DARBOUX–CRUM FORMULA AND REFLECTIONLESS POTENTIALS

1. Premises and conventions

A particle of constant mass m moves on the whole z axis in a potential V(z). With u = 2·m·V/ħ², ε = 2·m·E/ħ² and ∂ = d/dz (also written as a prime), the Schrödinger equation is

Lψ = εψ,  L = −∂² + u.  (1)

Call a potential admissible if it is real and smooth and tends to zero exponentially, with all its derivatives, as z → ±∞. The starting potential is taken to be admissible. For such potentials Sturm–Liouville theory gives three facts.

(S1) The bound states ψ₀, ψ₁, … are finite in number, nondegenerate and can be chosen real, with ε₀ < ε₁ < … < 0.

(S2) ψₙ has n zeros, all simple, and one zero of ψₙ lies between any two consecutive zeros of ψₙ₊₁.

(S3) With εₙ = −γₙ² and γₙ > 0, ψₙ approaches a nonzero constant times exp(−γₙ|z|) at each end. The relative corrections and their derivatives decay exponentially.

The Wronskian Wr[g₁, …, g_N] is the determinant whose successive rows hold the functions and their derivatives up to order N − 1; the empty Wronskian is 1. A dagger denotes the formal adjoint, so ∂† = −∂. For ε = k², k > 0, the amplitudes R and T belong to the solution that behaves as exp(ikz) + R exp(−ikz) for z → −∞ and as T exp(ikz) for z → +∞.

Seeds are real nonzero solutions of Lfᵣ = λᵣfᵣ, r = 1, …, N, with distinct real λᵣ. They need not be normalisable. Write Wᵣ = Wr[f₁, …, fᵣ], W₀ = 1 and W = W_N.

2. One Darboux step

On an interval where f₁ ≠ 0 define

w₁ = f₁′/f₁,  A₁ = ∂ − w₁,  A₁† = −∂ − w₁.

The seed equation gives w₁′ + w₁² = f₁″/f₁ = u − λ₁. Multiplying the two operators in both orders,

A₁†A₁ = −∂² + w₁² + w₁′ = L − λ₁,
A₁A₁† = −∂² + w₁² − w₁′ = L₁ − λ₁,  (2)

where the second line defines L₁ = −∂² + u₁ with

u₁ = u − 2w₁′ = u − 2(ln|f₁|)″.  (3)

Grouping the product A₁A₁†A₁ in its two ways gives

L₁A₁ = A₁L.  (4)

Hence Lψ = εψ implies L₁(A₁ψ) = ε(A₁ψ). The kernel of A₁ consists of the multiples of f₁, so a nonzero solution with ε ≠ λ₁ has a nonzero image. Also A₁†(1/f₁) = 0, so by (2) the function 1/f₁ solves the new equation at the energy λ₁.

3. N steps: Crum's formula

Repeat the step, using at stage r the image of the r-th seed:

φᵣ = Aᵣ₋₁…A₁fᵣ,  Aᵣ = ∂ − φᵣ′/φᵣ,  uᵣ = uᵣ₋₁ − 2(ln|φᵣ|)″,  (5)

with φ₁ = f₁ and u₀ = u. By part 2, φᵣ is a nonzero solution of Lᵣ₋₁φᵣ = λᵣφᵣ, so its zeros are isolated wherever uᵣ₋₁ is smooth. The intervals on which no φᵣ vanishes therefore fill a dense set. Work first on one of them.

The product B = A_N…A₁ has order N and leading term ∂ᴺ. It annihilates every seed, because Aᵣφᵣ = 0. The seeds have distinct eigenvalues, so they are N independent solutions of Bf = 0, and W ≠ 0 on the interval.

Expansion along the last column shows that the operator ψ ↦ Wr[f₁, …, f_N, ψ]/W also has leading term ∂ᴺ. It annihilates every seed, because two columns then coincide. The difference of the two operators has order at most N − 1, and its N coefficients obey a homogeneous linear system with determinant W ≠ 0. They vanish, so

Bψ = Wr[f₁, …, f_N, ψ]/Wr[f₁, …, f_N].  (6)

The same result for r − 1 steps gives

φᵣ = Wᵣ/Wᵣ₋₁,  and hence W = φ₁φ₂…φ_N.  (7)

Adding the N changes of potential in (5) gives u_N = u − 2(ln|W|)″. In the original units,

V_N = V − (ħ²/m) d²/dz² ln|Wr[f₁, …, f_N]|.  (8)

Equations (6) and (8) are the Darboux–Crum formula. Reordering the seeds changes at most the sign of the Wronskians, so B and V_N do not depend on the order.

Repeated use of (4) gives L_N B = BL, and its adjoint is B†L_N = LB†. In B†B replace the innermost pair A_N†A_N by L_(N−1) − λ_N and move this factor to the right with (4), where it becomes L − λ_N. Continuing in this way, and treating BB† likewise,

B†B = P(L),  BB† = P(L_N),  P(ε) = ∏ᵣ (ε − λᵣ).  (9)

Finally let χᵣ be the Wronskian of all seeds except fᵣ, divided by W. If fᵣ is ordered last, (7) shows that χᵣ = ±1/φ_N. The last statement of part 2 then gives

B†χᵣ = 0,  L_N χᵣ = λᵣχᵣ.  (10)

The χᵣ have distinct eigenvalues, so they span the N-dimensional kernel of B†.

The coefficients of B and L_N and the functions χᵣ are smooth wherever W ≠ 0. By continuity the intertwining relations, (9) and (10) hold at all such points, even where an intermediate Wronskian vanishes. The transformation is called regular if W has no real zero.

4. Bound states after a regular transformation

Suppose the transformation is regular and that, at each end, every seed approaches a nonzero multiple of an exponential exp(σᵣz) in the sense of (S3), with σᵣ² = −λᵣ > 0. The σᵣ are distinct, so their Vandermonde determinant is nonzero and W approaches a nonzero multiple of exp(Σσᵣz). This has three consequences:

• (ln|W|)″ decays exponentially, so V_N is admissible.
• The coefficients of B and B† are bounded with their derivatives, so both map bound states to exponentially decaying functions, and integration by parts leaves no boundary terms.
• At each end χᵣ behaves as a nonzero constant times 1/fᵣ.

Let ψ be a bound state of L whose energy ε is not a seed energy. By (9), B†Bψ = P(ε)ψ ≠ 0. Thus Bψ is a bound state of L_N at the same energy, with

‖Bψ‖² = P(ε)‖ψ‖².  (11)

In the same way B† maps bound states of L_N back to those of L. Away from the seed energies the two operators have the same levels.

Now let χ be a bound state of L_N at a seed energy λᵣ. Then ‖B†χ‖² = P(λᵣ)‖χ‖² = 0, so χ lies in the kernel of B†, and by (10) it is a multiple of χᵣ. Therefore λᵣ is a level of L_N if and only if χᵣ is normalisable. Since χᵣ behaves as 1/fᵣ, a seed that decays at both ends deletes its level, and a seed that grows at both ends creates a level.

5. Deleting eigenstates: the Krein–Adler condition

Take as seeds the bound states with distinct indices j₁, …, j_N. The claim is that the transformation is regular if and only if

∏ᵣ (n − jᵣ) ≥ 0 for every n = 0, 1, 2, ….  (12)

Necessity. For a retained bound state ψₙ, (11) requires P(εₙ) > 0. The levels increase with their index, so P(εₙ) has the sign of the product in (12). For a deleted index the product is zero, and for n above the highest bound-state index it is positive.

Sufficiency, step (a). For an undeleted n the sign of the product is −1 raised to the number of deleted indices above n. Condition (12) makes this number even. Apply this just below and just above a maximal run of consecutive deleted indices that does not start at 0: the run has even length. The deleted set thus consists of an initial block 0, …, p − 1, possibly empty, and of adjacent pairs j, j + 1.

Step (b). Deleting a ground state is regular, since by (S2) it has no zero.

Step (c). For an adjacent pair put G = ψⱼψⱼ₊₁′ − ψⱼ′ψⱼ₊₁. Equation (1) gives

G′ = (εⱼ − εⱼ₊₁)ψⱼψⱼ₊₁,  (13)

so the stationary points of G are the zeros of the two functions. Choose both functions positive far to the left. Label the zeros of ψⱼ₊₁ as α₀, …, αⱼ and those of ψⱼ as β₁, …, βⱼ, with αᵢ₋₁ < βᵢ < αᵢ by (S2).

At αᵢ, ψⱼ has the sign (−1)ⁱ and ψⱼ₊₁′ the opposite sign, so G = ψⱼψⱼ₊₁′ < 0. At βᵢ, both ψⱼ′ and ψⱼ₊₁ have the sign (−1)ⁱ, so G = −ψⱼ′ψⱼ₊₁ < 0. Between stationary points G is monotonic, and beyond the outermost ones it tends monotonically to zero. Hence G < 0 everywhere, and deleting the pair is regular.

Step (d). Delete the pairs from the highest downwards, which leaves the lower indices unchanged, and then delete the current ground state p times. By part 4 each stage gives an admissible potential whose bound states are the images of the retained ones, so (b) or (c) applies again. In (7) a ground-state stage contributes one factor φᵣ, and a pair stage contributes φᵣφᵣ₊₁, which is the G of that stage. So W is a product of functions without zeros, and the claim is proved.

Under (12), V_N has the levels of V with j₁, …, j_N removed. If ψₙ is a normalised retained state, its normalised image is Bψₙ/√P(εₙ).

6. Reflectionless potentials

Start from V = 0. Choose 0 < κ₁ < … < κ_N and real shifts zᵣ, put θᵣ = κᵣ(z − zᵣ), and take

fᵣ = cosh θᵣ for odd r,  fᵣ = sinh θᵣ for even r,  λᵣ = −κᵣ².

These seeds grow at both ends.

Regularity. Write fᵣ = ½ Σ sᵣʳ⁻¹ exp(sᵣθᵣ), summed over sᵣ = ±1. The Wronskian is linear in each column, and the Wronskian of the exponentials is their product times the Vandermonde determinant, the product of sᵣκᵣ − sᵢκᵢ over all i < r. For each r there are r − 1 such factors. Absorbing one sᵣ into each of them gives

W = 2⁻ᴺ Σ [∏ (κᵣ − sᵢsᵣκᵢ)] exp(s₁θ₁ + … + s_Nθ_N),  (14)

where the sum runs over all 2ᴺ sign choices and the product over i < r. Since κᵣ > κᵢ, every term is positive. So W > 0, and for the same reason every Wᵣ > 0. For a positive sum of different exponentials the Cauchy–Schwarz inequality gives WW″ > W′², so

V_N = −(ħ²/m)[W″/W − (W′/W)²]  (15)

is negative everywhere.

Levels. The free operator has no bound state, and each seed creates one by part 4. Thus V_N has N bound states, the functions χᵣ, with energies

Eᵣ = −½ħ²κᵣ²/m,  (16)

whatever the shifts. Here r = N labels the ground state.

Scattering. By (14), Wᵣ grows as exp[(κ₁ + … + κᵣ)|z|] at both ends. By (7), φᵣ′/φᵣ → ±κᵣ, so Aᵣ → ∂ ∓ κᵣ as z → ±∞. The solution B exp(ikz) therefore behaves as

∏ᵣ (ik + κᵣ) exp(ikz) for z → −∞,
∏ᵣ (ik − κᵣ) exp(ikz) for z → +∞.

No term in exp(−ikz) appears. Divide by the incident amplitude and use ik ∓ κᵣ = i(k ± iκᵣ):

R = 0,  T = ∏ᵣ (k + iκᵣ)/(k − iκᵣ).  (17)

For every k > 0 each factor has unit modulus, so

T = exp(iδ),  δ = 2 Σᵣ arctan(κᵣ/k).  (18)

The poles of T at k = iκᵣ reproduce the energies (16).

7. Illustration: a graded AlGaAs well with three prescribed subbands

Model the conduction band of an AlGaAs layer with aluminium fraction y(z) by one parabolic band without space charge. Assume a constant effective mass m = 0.07 mₑ and a band edge linear in composition, V = Δ·(y − y_b), with an assumed slope Δ = 0.8 eV and an assumed barrier fraction y_b = 0.3. The results belong to this model. Motion in the plane separates and adds ħ²K²/(2m) for in-plane wave number K, so the subband edges are the levels of (1).

Prescribe three equally spaced edges at −b₃, −b₂ and −b₁ relative to the barrier, with b₁ = 50 meV, b₂ = 100 meV and b₃ = 150 meV. Equation (16) gives κᵣ = √(2mbᵣ)/ħ:

κ₁ = 0.303 nm⁻¹,  κ₂ = 0.429 nm⁻¹,  κ₃ = 0.525 nm⁻¹.

Set all shifts to zero. Pairing opposite sign choices in (14) gives the even function

4W = (κ₂ − κ₁)(κ₃ − κ₁)(κ₃ − κ₂) cosh[(κ₁ + κ₂ + κ₃)z]
  + (κ₂ + κ₁)(κ₃ + κ₁)(κ₃ − κ₂) cosh[(κ₂ + κ₃ − κ₁)z]
  + (κ₂ + κ₁)(κ₃ − κ₁)(κ₃ + κ₂) cosh[(κ₁ + κ₃ − κ₂)z]
  + (κ₂ − κ₁)(κ₃ + κ₁)(κ₃ + κ₂) cosh[(κ₁ + κ₂ − κ₃)z].

At z = 0 this yields W = κ₂(κ₃² − κ₁²), W′ = 0 and W″/W = κ₁² − κ₂² + κ₃². By (15),

V₃(0) = −2(b₁ − b₂ + b₃) = −200 meV.

The required grading is y(z) = y_b + V₃(z)/Δ, symmetric about z = 0:

z = 0:  V₃ = -200.0 meV,  y = 0.050
|z| = 3 nm:  V₃ = -139.7 meV,  y = 0.125
|z| = 5 nm:  V₃ = -165.0 meV,  y = 0.094
|z| = 7 nm:  V₃ = -126.8 meV,  y = 0.142
|z| = 10 nm:  V₃ = -26.9 meV,  y = 0.266
|z| = 15 nm:  V₃ = -1.1 meV,  y = 0.299

A numerical scan of (15) places the lowest value at the centre. With V₃ < 0, the fraction y therefore stays between 0.050 and 0.3, inside the allowed range from 0 to 1.

Inserting the three-seed Wronskian into (15) gives the band edge V₃(z), plotted for m = 0.07 mₑ and zero shifts together with the prescribed subband edges at −150, −100 and −50 meV. The well reaches −200 meV at the centre and has a shallower minimum on each side. Farther out it approaches the barrier level exponentially from below.

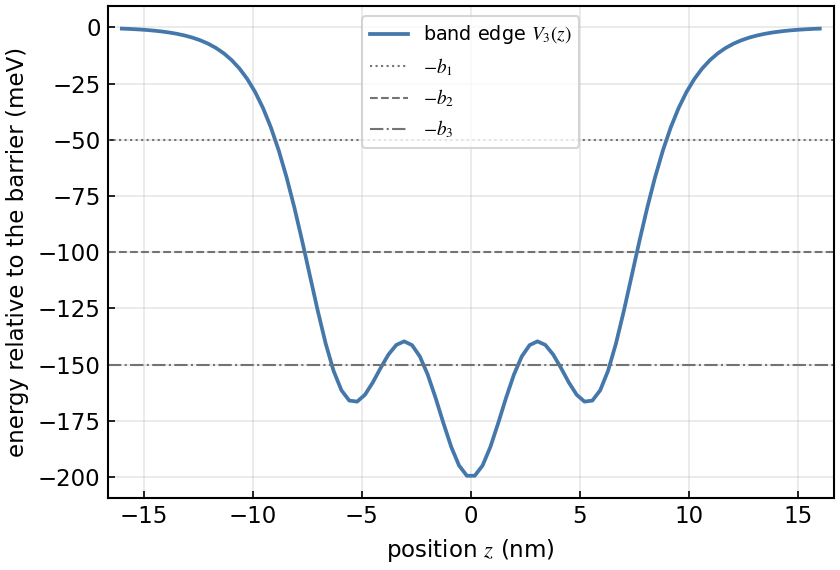

Diagonalising (1) with this potential on a grid gives three negative eigenvalues, -150.0, -100.0 and -50.0 meV, in agreement with the prescribed edges. An electron incident with a kinetic energy of 25 meV along z has k = 0.214 nm⁻¹. By (17) and (18) it crosses the model well with probability 1 and acquires the phase δ = 6.49 rad.